# Number projection and the leading ensemble correction

## Conventions and statement

**Ensembles.** Non-interacting identical particles occupy levels $\varepsilon_i$ with occupation numbers $n_i$. Put $\eta=+1$ for bosons, $\eta=-1$ for fermions, $\beta=1/k_BT$ and $z=e^{\alpha}=e^{\beta\mu}$. With $Z_M$ the canonical partition function of $M$ particles,

$$\Xi(z)=\sum_M z^M Z_M=\prod_i\left(1-\eta z e^{-\beta\varepsilon_i}\right)^{-\eta}.\tag{1}$$

Bosons require $ze^{-\beta\varepsilon_i}<1$ for every level. The subscript $N$ marks canonical averages. The subscript $\mu$, and Var or Cov without a subscript, mark grand canonical ones.

**Which fugacity is meant.** The cumulants of the number operator $\hat N$ are $\kappa_k=\partial_\alpha^k\ln\Xi$. With $f_i=\langle n_i\rangle_\mu$ and $v_i=f_i(1+\eta f_i)$,

$$\kappa_1=\bar N=\sum_i f_i,\qquad \kappa_2=\operatorname{Var}\hat N=\sum_i v_i .$$

Since $\kappa_2>0$, the equation $\bar N=N$ has at most one solution $\alpha$. The ensembles are compared there.

**What is differentiated.** Observables $A$, $B$ are polynomials of fixed degree in the $n_i$, with means $a=\langle A\rangle_\mu$ and $b=\langle B\rangle_\mu$. At fixed temperature and levels,

$$\partial_\alpha a=\operatorname{Cov}(A,\hat N),\qquad \frac{d}{d\bar N}=\frac1{\kappa_2}\,\partial_\alpha .$$

Let the $\alpha$-derivatives of $a$ be of order $S$. Call $A$ and $B$ extensive if the derivatives of $a$ and $b$, and $\operatorname{Cov}(A,B)$ with its derivatives, are $O(\kappa_2)$.

**The result.** For large $\kappa_2$, under the premises of either route below,

$$Z_N=\frac{\Xi(z)\,z^{-N}}{\sqrt{2\pi\kappa_2}}\left[1+O(\kappa_2^{-1})\right],\tag{2}$$

$$\langle A\rangle_N=\langle A\rangle_\mu-\frac{\kappa_2}{2}\,\frac{d^2\langle A\rangle_\mu}{d\bar N^2}+O(S\kappa_2^{-2}),\tag{3}$$

and for extensive observables

$$\operatorname{Cov}_N(A,B)=\operatorname{Cov}(A,B)-\frac{\operatorname{Cov}(A,\hat N)\operatorname{Cov}(B,\hat N)}{\kappa_2}+O(1).\tag{4}$$

## Route 1: projection and saddle point

**The projection holds for every admissible $z$.** The mean of $e^{i(M-N)\varphi}$ over a period is 1 for $M=N$ and 0 for other integers. Integrating the series (1) term by term gives

$$Z_N=\frac{z^{-N}}{2\pi}\int_{-\pi}^{\pi}d\varphi\;e^{-iN\varphi}\,\Xi(ze^{i\varphi}).\tag{5}$$

The same step with $A$ inside the trace gives

$$\langle A\rangle_N=\frac{\int d\varphi\,\chi(\varphi)\,a(\alpha+i\varphi)}{\int d\varphi\,\chi(\varphi)},\qquad \chi(\varphi)=e^{-iN\varphi}\,\frac{\Xi(ze^{i\varphi})}{\Xi(z)}.\tag{6}$$

**Why small angles dominate.** Level $i$ contributes the factor $[1+\eta f_i(1-e^{i\varphi})]^{-\eta}$ to $\chi$, so

$$|\chi|^2=\prod_i\left[1+4\eta v_i\sin^2(\varphi/2)\right]^{-\eta}.$$

For fermions, $1-x\le e^{-x}$ and $|\sin(\varphi/2)|\ge|\varphi|/\pi$ give $|\chi|\le\exp(-2\kappa_2\varphi^2/\pi^2)$. For bosons with $v_i\le v_{\max}$, the inequality $\ln(1+x)\ge x/(1+x)$ gives this bound with $\kappa_2/(1+4v_{\max})$ in place of $\kappa_2$.

Inserting $n_i$ multiplies a boson factor by a bounded number. It replaces a fermion factor by $f_ie^{i\varphi}$, which removes at most $1/4$ from $\kappa_2$ in the bound. Each term of $A$ therefore obeys a Gaussian bound, and we require the prefactors to sum to at most a power of $\kappa_2$. The region $|\varphi|>\kappa_2^{-2/5}$ then contributes less than any power of $1/\kappa_2$.

**Why there is a single small parameter.** Because $\partial_\alpha f_i=v_i$, each $\kappa_k$ with $k\ge2$ is a sum of $v_i$ times a polynomial in $f_i$. Bounded occupations thus give $\kappa_k=O(\kappa_2)$ in

$$\ln\chi=i(\bar N-N)\varphi-\frac{\kappa_2\varphi^2}{2}-\frac{i\kappa_3\varphi^3}{6}+\frac{\kappa_4\varphi^4}{24}-\dots$$

The choice $\bar N=N$ removes the linear term and puts the saddle point at $\varphi=0$. For $\varphi\sim\kappa_2^{-1/2}$ the cubic term is $O(\kappa_2^{-1/2})$ and the quartic term is $O(\kappa_2^{-1})$.

**The prefactor.** The Gaussian means of $\varphi^2$, $\varphi^4$ and $\varphi^6$ are $1/\kappa_2$, $3/\kappa_2^2$ and $15/\kappa_2^3$, and odd powers average to zero. Keeping the quartic term and half the square of the cubic term,

$$\frac1{2\pi}\int d\varphi\,\chi=\frac1{\sqrt{2\pi\kappa_2}}\left[1+\frac{\kappa_4}{8\kappa_2^2}-\frac{5\kappa_3^2}{24\kappa_2^3}+O(\kappa_2^{-2})\right].$$

With (5) this proves (2).

**The cubic term enters the mean.** Expand $a(\alpha+i\varphi)=a+i\varphi\,\partial_\alpha a-\tfrac12\varphi^2\partial_\alpha^2a+\dots$ in (6). The linear term combines with $-i\kappa_3\varphi^3/6$ and is of the same order as the quadratic one:

$$\langle A\rangle_N=a+\frac{\kappa_3\,\partial_\alpha a}{2\kappa_2^2}-\frac{\partial_\alpha^2a}{2\kappa_2}+O(S\kappa_2^{-2}).$$

The chain rule gives $d^2a/d\bar N^2=\partial_\alpha^2a/\kappa_2^2-\kappa_3\,\partial_\alpha a/\kappa_2^3$, which turns this into (3).

**The covariance follows from the mean of a product.** Constants change no covariance, so shift $A$ and $B$ until $a=b=0$ at the chosen $\alpha$. Then $\langle A\rangle_N\langle B\rangle_N=O(1)$ by (3). Apply (3) to $\langle AB\rangle_\mu=ab+\operatorname{Cov}(A,B)$, for which $S=\kappa_2^2$. The correction to the second term is $O(1)$, and the second derivative of $ab$ reduces to its cross term:

$$\operatorname{Cov}_N(A,B)=\operatorname{Cov}(A,B)-\kappa_2\frac{da}{d\bar N}\frac{db}{d\bar N}+O(1).$$

Substituting $da/d\bar N=\operatorname{Cov}(A,\hat N)/\kappa_2$, and likewise for $b$, gives (4).

## Route 2: undoing a mixture of canonical ensembles

**The starting identity.** The grand canonical state contains $M$ particles with probability $P_M=z^MZ_M/\Xi$. Writing $\mathcal A(M)=\langle A\rangle_M$ and $\mathcal B(M)=\langle B\rangle_M$,

$$a=\sum_M P_M\,\mathcal A(M).\tag{7}$$

**The premises concern real $M$.** Let $P_M$ have a single peak, with tails that contribute less than any power of $1/\lambda$ for a large parameter $\lambda$. Across the peak, let $g(M)=\ln Z_M$ and $\mathcal A(M)$ agree to that accuracy with smooth functions. With primes for $M$-derivatives, require $-g''$ to be positive and of order $1/\lambda$, and

$$g^{(k)}=O(\lambda^{1-k})\quad(k\ge3),\qquad \mathcal A^{(k)}=O(S\lambda^{-k})\quad(k\ge1).$$

For extensive observables, $\mathcal A$, $\mathcal B$ and $\operatorname{Cov}_M(A,B)$ obey the second condition with $S=\lambda$.

**Normalisation fixes the height of the peak.** The maximum $M_*$ solves $g'=-\alpha$. With $x=M-M_*$ and $s^2=-1/g''(M_*)$,

$$P_M=P_*\exp\left(-\frac{x^2}{2s^2}+\frac{g'''x^3}{6}+\dots\right).$$

By Poisson summation, replacing the Gaussian sum by an integral makes a relative error $O(e^{-2\pi^2s^2})$. The cubic term is odd and drops out of the normalisation at first order, so $P_*\sqrt{2\pi s^2}=1+O(1/\lambda)$. The moments are

$$\bar N-M_*\simeq\tfrac12g'''s^4=O(1),\qquad \kappa_2=s^2+O(1),\qquad \kappa_3\simeq g'''s^6=O(\lambda).$$

Hence $\lambda$ is of the order of $\kappa_2$. Moving from $M_*$ to $N=\bar N$ changes $\ln P_M$ by $O(1/\lambda)$. Thus $P_N=(2\pi\kappa_2)^{-1/2}[1+O(1/\kappa_2)]$, and $Z_N=\Xi z^{-N}P_N$ gives (2).

**Where the minus sign comes from.** Expand (7) about the mean, so that the linear term vanishes:

$$a=\mathcal A(\bar N)+\tfrac12\kappa_2\,\mathcal A''(\bar N)+O(S\kappa_2^{-2}).$$

The remainder contains the third central moment, $O(\kappa_2)$, times $\mathcal A'''$, and the fourth, $O(\kappa_2^2)$, times $\mathcal A''''$. Each derivative with respect to $\bar N$ lowers the order of a term by a factor $1/\kappa_2$; for instance $d\kappa_2/d\bar N=\kappa_3/\kappa_2=O(1)$. Therefore $\mathcal A''=d^2a/d\bar N^2+O(S\kappa_2^{-3})$. Solving for $\mathcal A(N)$ subtracts the curvature term that the mixing added, and gives (3).

**The covariance has two parts.** The law of total covariance reads

$$\operatorname{Cov}(A,B)=\sum_MP_M\operatorname{Cov}_M(A,B)+\sum_MP_M\,[\mathcal A(M)-a][\mathcal B(M)-b].$$

Expansion about $N$ makes the first sum $\operatorname{Cov}_N(A,B)+O(1)$ and the second $\kappa_2\mathcal A'\mathcal B'+O(1)$. For $B=\hat N$ the first sum vanishes and $\mathcal B'=1$, so $\operatorname{Cov}(A,\hat N)=\kappa_2\mathcal A'+O(1)$. Eliminating $\mathcal A'$ and $\mathcal B'$ gives (4).

## What each route assumes

**Route 1** uses the product (1) at complex fugacity, bounded occupations, large $\kappa_2$ and the stated growth conditions on the observables. It derives the suppression of large angles from these and assumes no smoothness in $M$. For fermions the occupations are bounded by the Pauli principle.

**Route 2** uses neither the product form nor the statistics, so it applies to any number-conserving Hamiltonian that meets its premises. It takes the single peak and the smoothness in $M$ as given.

**Large variance alone is insufficient for bosons.** A single mode with mean occupation $N$ has $P_N=N^N/(1+N)^{1+N}$ and $\kappa_2=N(N+1)$. As $N\to\infty$, the product $P_N\sqrt{2\pi\kappa_2}$ tends to $\sqrt{2\pi}/e$ = 0.922, whereas (2) would require 1. The unbounded occupation violates the premises of Route 1, and $g''=0$ violates those of Route 2.

## Electronic heat capacity of a metal grain

**Model.** A metal grain of diameter $D$ = 3 nm is isolated in a gate oxide, so its electron number is fixed. Assume non-interacting electrons of mass $m_e$, an assumed density $\rho$ = 60 nm$^{-3}$, and an unbounded ladder of equally spaced, spin-degenerate levels. All numbers below belong to this model.

The grain holds $N_e=\pi\rho D^3/6\approx$ 848 electrons, with $E_F=\hbar^2(3\pi^2\rho)^{2/3}/2m_e$ = 5.59 eV. Matching the free-electron density of states, $2/\delta=3N_e/2E_F$, gives the spacing $\delta$ = 8.78 meV.

Place the levels at $\pm(j-\tfrac12)\delta$ with $j\ge1$. Count particle number and energy $H$ from the state with all negative levels filled, so that a hole counts as $-1$ particle, and put $t=k_BT/\delta$.

**Grand canonical input.** Jacobi's triple product gives

$$\Xi=Z_B^2\Big(\sum_{m=-\infty}^{\infty}e^{m\alpha-m^2/2t}\Big)^2,\qquad Z_B=\prod_{j\ge1}\left(1-e^{-j/t}\right)^{-1}.\tag{8}$$

The modular transformation of Dedekind's function gives $\ln Z_B=\pi^2t/6-\tfrac12\ln(2\pi t)-1/(24t)+O(e^{-4\pi^2t})$. Poisson summation over $m$ then yields

$$\ln\Xi=\frac{\pi^2t}{3}+t\alpha^2-\frac1{12t}+O(e^{-2\pi^2t}).$$

Dropping the exponential remainder,

$$\bar N=2t\alpha,\qquad\kappa_2=2t,\qquad\langle H\rangle_\mu=\delta\left(\frac{\pi^2t^2}{3}+\frac{\bar N^2}{4}+\frac1{12}\right).$$

Large $\kappa_2$ therefore means $k_BT\gg\delta$.

**The covariance gives the leading term.** Here $\operatorname{Var}H=2\delta^2t^3(\pi^2/3+\alpha^2)$ and $\operatorname{Cov}(H,\hat N)=2\delta t^2\alpha$. With $A=B=\beta H$, equation (4) removes the $\alpha^2$ term and leaves $C_N/k_B=\beta^2\operatorname{Var}_NH=2\pi^2t/3+O(1)$.

**The mean supplies the constant.** Since $d^2\langle H\rangle_\mu/d\bar N^2=\delta/2$, equation (3) lowers the energy by $\tfrac12(2t)(\delta/2)=k_BT/2$. Differentiating with respect to $T$ at fixed $N$,

$$\frac{C_N}{k_B}=\frac{2\pi^2t}{3}-\frac12 .\tag{9}$$

**Direct projection gives the remainder.** The coefficient of $z^N$ in (8) is

$$Z_N=Z_B^2\,e^{-N^2/4t}\sum_m e^{-(m-N/2)^2/t}=Z_B^2\,e^{-N^2/4t}\sqrt{\pi t}\,\Big[1+2\sum_{l\ge1}(-1)^{lN}e^{-\pi^2l^2t}\Big].\tag{10}$$

With the bracket set to 1, $C_N/k_B=\partial_t(t^2\partial_t\ln Z_N)$ reproduces (9) up to the exponential remainder of $\ln Z_B$. The table gives $C_N/k_B$, with (10) evaluated in full.

| $T$ (K) | $\kappa_2$ | $2\pi^2t/3$ | From (9) | From (10), even $N$ | From (10), odd $N$ |
|---|---|---|---|---|---|
| 300 | 5.89 | 19.363 | 18.863 | 18.863 | 18.863 |
| 100 | 1.96 | 6.454 | 5.954 | 5.964 | 5.945 |
| 50 | 0.981 | 3.227 | 2.727 | 2.935 | 2.500 |
| 25 | 0.490 | 1.614 | 1.114 | 1.150 | 0.642 |

At 300 K the ensemble correction removes 2.6 % of the leading term, and (9) agrees with both parities. At 25 K, where $\kappa_2<1$, the even value exceeds the odd one by 0.51 $k_B$.

**The parity term lies beyond both expansions.** The leading alternating term in (10) is $2(-1)^Ne^{-\pi^2\kappa_2/2}$, which is smaller than any power of $1/\kappa_2$ as $\kappa_2\to\infty$. Route 1 discards contributions of this size together with the large angles. Route 2 discards it on replacing $\ln Z_M$ by a smooth function of $M$.

The plot below shows $C_N/k_B$ against temperature for the grain with $\delta$ = 8.78 meV, comparing the leading term and (9) with the full projection (10) for even and odd $N$. Well above 51 K, where $\kappa_2=1$, both parities merge with (9), which lies $1/2$ below the leading term. Around and below that temperature the even curve runs visibly above the odd one until both fall towards zero, a splitting that (9) does not contain.

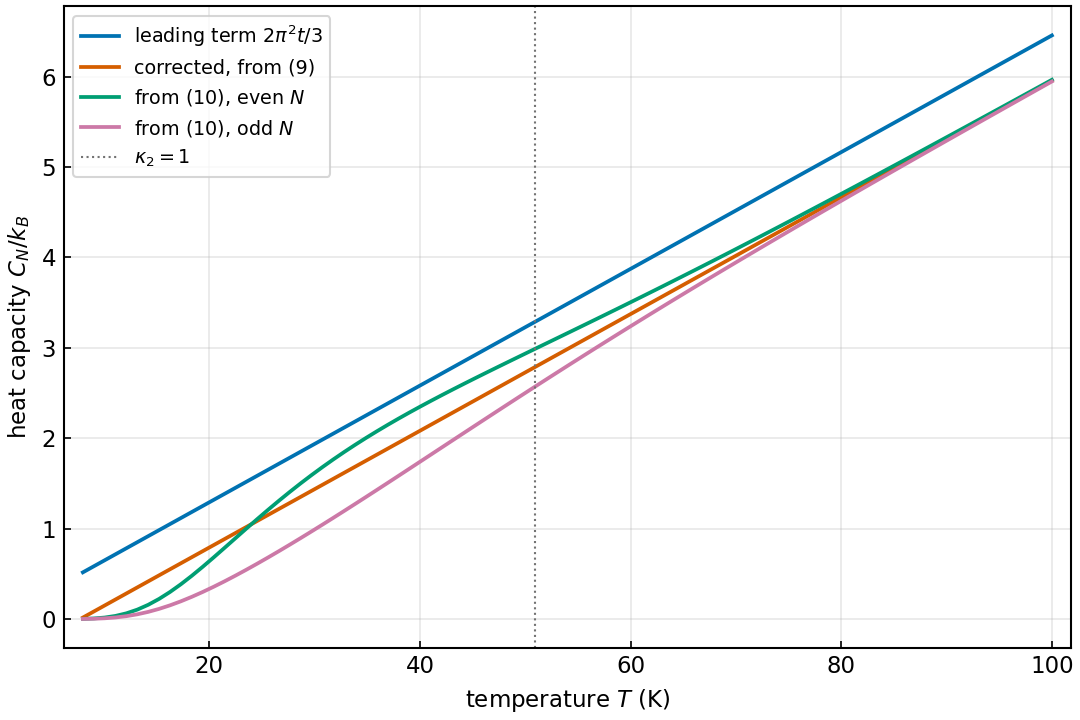

